\section*{Reading mobility and saturation velocity from three saturation currents}

\textbf{The problem.} A delta-doped $\beta$-Ga$_2$O$_3$ transistor has a T-gate whose foot is 120 nm long. Its electron sheet lies 20 nm below the gate metal, and its threshold voltage is −4 V. Three saturation currents per unit gate width, $i=I_{\mathrm{sat}}/W$, are given. All device data here are made for the exercise.

\begin{center}
\begin{tabular}{cccc}
Reading & $V_G$ (V) & $V_{\mathrm{ov}}=V_G-V_T$ (V) & $i$ (A/m) \\
\hline
1 & −3 & 1 & 115 \\
2 & −2 & 2 & 341 \\
3 & −1 & 3 & 593
\end{tabular}
\end{center}

The unit A/m equals mA/mm. The standard errors are 1 A/m for each current, 0.02 V for the threshold and 0.4 nm for the depth. They are independent, and $L$ is taken as known. Find the mobility $\mu$ and the saturation velocity $v$.

\textbf{Premises.} Voltages refer to the source end of the gated channel, so access resistance does not enter. Charge and current are counted as positive magnitudes. Diffusion and fringing fields are left out, and the gate capacitance per area $C$ is constant. At channel potential $V(x)$ the mobile charge per area is $C(V_{\mathrm{ov}}-V)$. The carrier speed is $\mu E$ for $E=dV/dx\le v/\mu$, and $v$ for larger fields.

\subsection*{Step 1: Where does the velocity limit appear first?}

\emph{Predict: source end or drain end?}

Below the velocity limit, current continuity gives
\begin{equation}
i=C\mu\,(V_{\mathrm{ov}}-V)\frac{dV}{dx}.
\end{equation}
The current is the same at every $x$, while the charge falls towards the drain. The field therefore rises towards the drain, and the limit appears there first. Call the remaining overdrive at that end $u=V_{\mathrm{ov}}-V(L)$. It is positive at the onset, because $u\to0$ at finite current would require an infinite field.

Saturation is defined by this onset. Any further drain voltage is taken to drop across a region at the drain end whose length is neglected against $L$. The current then stays at its onset value.

\subsection*{Step 2: Two expressions for one current}

\emph{Predict: which two conditions fix $i$ and $u$?}

The first is the speed $v$ at the drain end. The second is the integral of the continuity equation from source to drain:
\begin{equation}
i=Cvu,\qquad
iL=C\mu\int_0^{V_{\mathrm{ov}}-u}(V_{\mathrm{ov}}-V)\,dV
=\frac{C\mu}{2}\left(V_{\mathrm{ov}}^2-u^2\right).
\end{equation}
Define $V_c=vL/\mu$. Eliminating $i$ gives
\begin{equation}
u^2+2V_cu-V_{\mathrm{ov}}^2=0 .
\end{equation}
The positive root yields
\begin{equation}
I_{\mathrm{sat}}=WCv\left[\sqrt{V_{\mathrm{ov}}^2+V_c^2}-V_c\right].
\end{equation}

\emph{Predict the two limits before reading on.}

For $V_{\mathrm{ov}}\ll V_c$ the bracket tends to $V_{\mathrm{ov}}^2/(2V_c)$, which gives the square law $I_{\mathrm{sat}}=WC\mu V_{\mathrm{ov}}^2/(2L)$. For $V_{\mathrm{ov}}\gg V_c$ the leading term is the velocity-limited law $WCvV_{\mathrm{ov}}$.

\subsection*{Step 3: Turn the curve into a straight line}

\emph{Predict: what combination of current and overdrive removes the square root?}

Let $J=i/C=vu$. Put $u=J/v$ into the quadratic and divide by $J$:
\begin{equation}
y\equiv\frac{V_{\mathrm{ov}}^2}{J}=aJ+b,\qquad
a=\frac1{v^2},\qquad b=\frac{2L}{\mu}.
\end{equation}
A plot of $y$ against $J$ has its slope set by the velocity and its intercept by the mobility. Readings 1 and 3 determine the line, which leaves reading 2 as a test:
\begin{equation}
a=\frac{y_3-y_1}{J_3-J_1},\qquad
b=\frac{J_3y_1-J_1y_3}{J_3-J_1}.
\end{equation}

\subsection*{Step 4: Put in the data}

The capacitance follows from $C=\varepsilon_r\varepsilon_0/d$. Take the gate normal along $a^*$, for which the compiled static dielectric constant is 10.2 (Gopalan 2020). Then $C$ is 0.00452 F/m$^2$.

For readings 1 and 3, $J$ is 2.55 × 10⁴ and 1.31 × 10⁵ V\,m/s, and $y$ is 3.93 × 10⁻⁵ and 6.85 × 10⁻⁵ V\,s/m. The line gives

\begin{itemize}
\item $v=1/\sqrt a$: 6.01 × 10⁶ cm/s;
\item $\mu=2L/b$: 74.5 cm$^2$/(V\,s);
\item $V_c=vL/\mu$: 0.969 V.
\end{itemize}

\emph{Now predict the current of reading 2 from these parameters.}

The saturation formula gives 340.4 A/m, against the reading of 341 A/m. The difference is smaller than the standard error of that reading alone, so this test gives no reason to reject the model.

The saturation current per unit gate width, $i$, is plotted against the overdrive $V_{\mathrm{ov}}$ for the saturation formula and its two limiting laws, with $L$ = 120 nm, $C$ = 0.00452 F/m$^2$ and the fitted $v$ and $\mu$ held fixed. Readings 1 and 3 lie on the full curve by construction, and reading 2 falls on it within its standard error. Both limiting laws lie above the full curve, and at the overdrives of readings 2 and 3 neither is a good substitute for it.

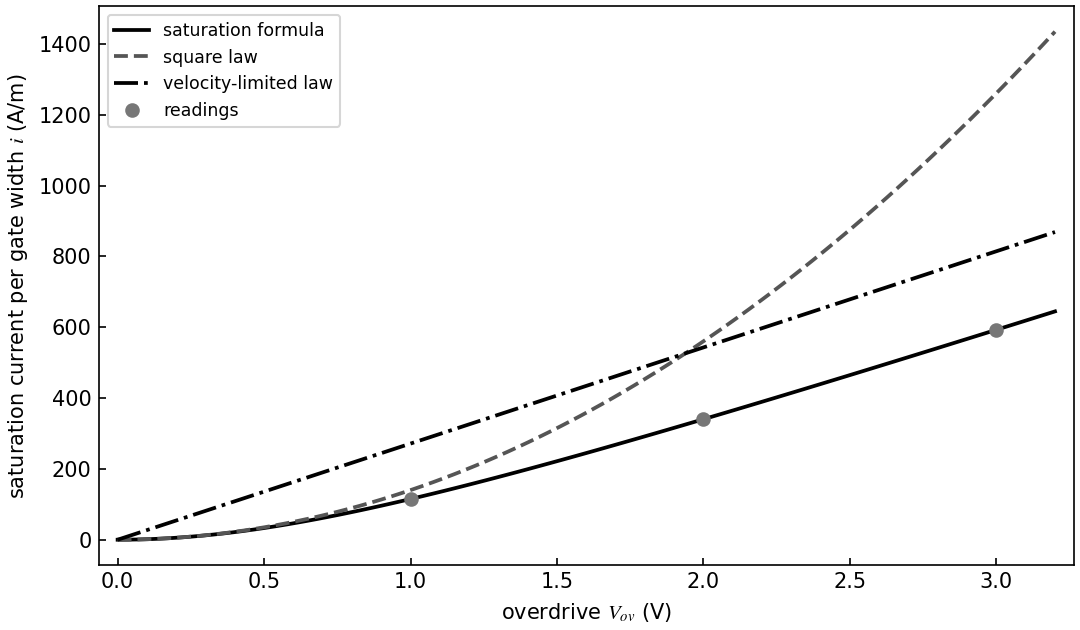

\subsection*{Step 5: Carry the errors through}

\emph{Predict: which parameter suffers more from a threshold error?}

Write the line as $aJ_k^2+bJ_k=V_k^2$, where $V_k$ is the overdrive of reading $k$. Let $\epsilon_k=\delta i_k/i_k$. A threshold error shifts every overdrive by $\delta V_k=-\delta V_T$. At fixed $C$, first-order variation gives
\begin{equation}
J_k\,\delta a+\delta b=r_k,\qquad
r_k=-(2aJ_k+b)\epsilon_k-\frac{2V_k}{J_k}\delta V_T .
\end{equation}
Solve this pair for $k=1,3$, and use $\delta v/v=-\delta a/(2a)$ and $\delta\mu/\mu=-\delta b/b$. With $u_k=J_k/v$, $s_k=u_k+V_c$ and $\Delta=u_3-u_1$,
\begin{equation}
\frac{\delta v}{v}=\frac{s_3\epsilon_3-s_1\epsilon_1}{\Delta}
+\frac{V_3/u_3-V_1/u_1}{\Delta}\,\delta V_T,
\end{equation}
\begin{equation}
\frac{\delta\mu}{\mu}=\frac{u_3s_1\epsilon_1-u_1s_3\epsilon_3}{V_c\Delta}
+\frac{u_3V_1/u_1-u_1V_3/u_3}{V_c\Delta}\,\delta V_T .
\end{equation}

\emph{What does a depth error do?}

Since $C\propto1/d$, we have $J\propto d$, $a\propto d^{-2}$ and $b\propto d^{-1}$. Both $v$ and $\mu$ are therefore proportional to $d$, and each acquires the additional relative error $\delta d/d$. Their ratio, and with it $V_c$, is unchanged.

The magnitudes of the separate contributions are:

\begin{center}
\begin{tabular}{lcc}
Source of error & in $v$ (\%) & in $\mu$ (\%) \\
\hline
Current 1 & 0.69 & 1.6 \\
Current 3 & 0.30 & 0.13 \\
Threshold & 1.1 & 5.4 \\
Depth & 2.0 & 2.0
\end{tabular}
\end{center}

Independent errors add in quadrature. The standard error is 1.5 × 10⁵ cm/s for $v$ and 4.4 cm$^2$/(V\,s) for $\mu$. The depth is the largest source of error for the velocity, and the threshold is the largest for the mobility.

\subsection*{Step 6: A last prediction}

\emph{Suppose the gate foot is longer than stated by a small fraction $\delta$, while the currents, voltages and $C$ stay as given. What changes?}

The line through the data does not move, so $a$ and $b$ keep their values. Hence $v=1/\sqrt a$ stays the same, while $\mu=2L/b$ rises by the fraction $\delta$.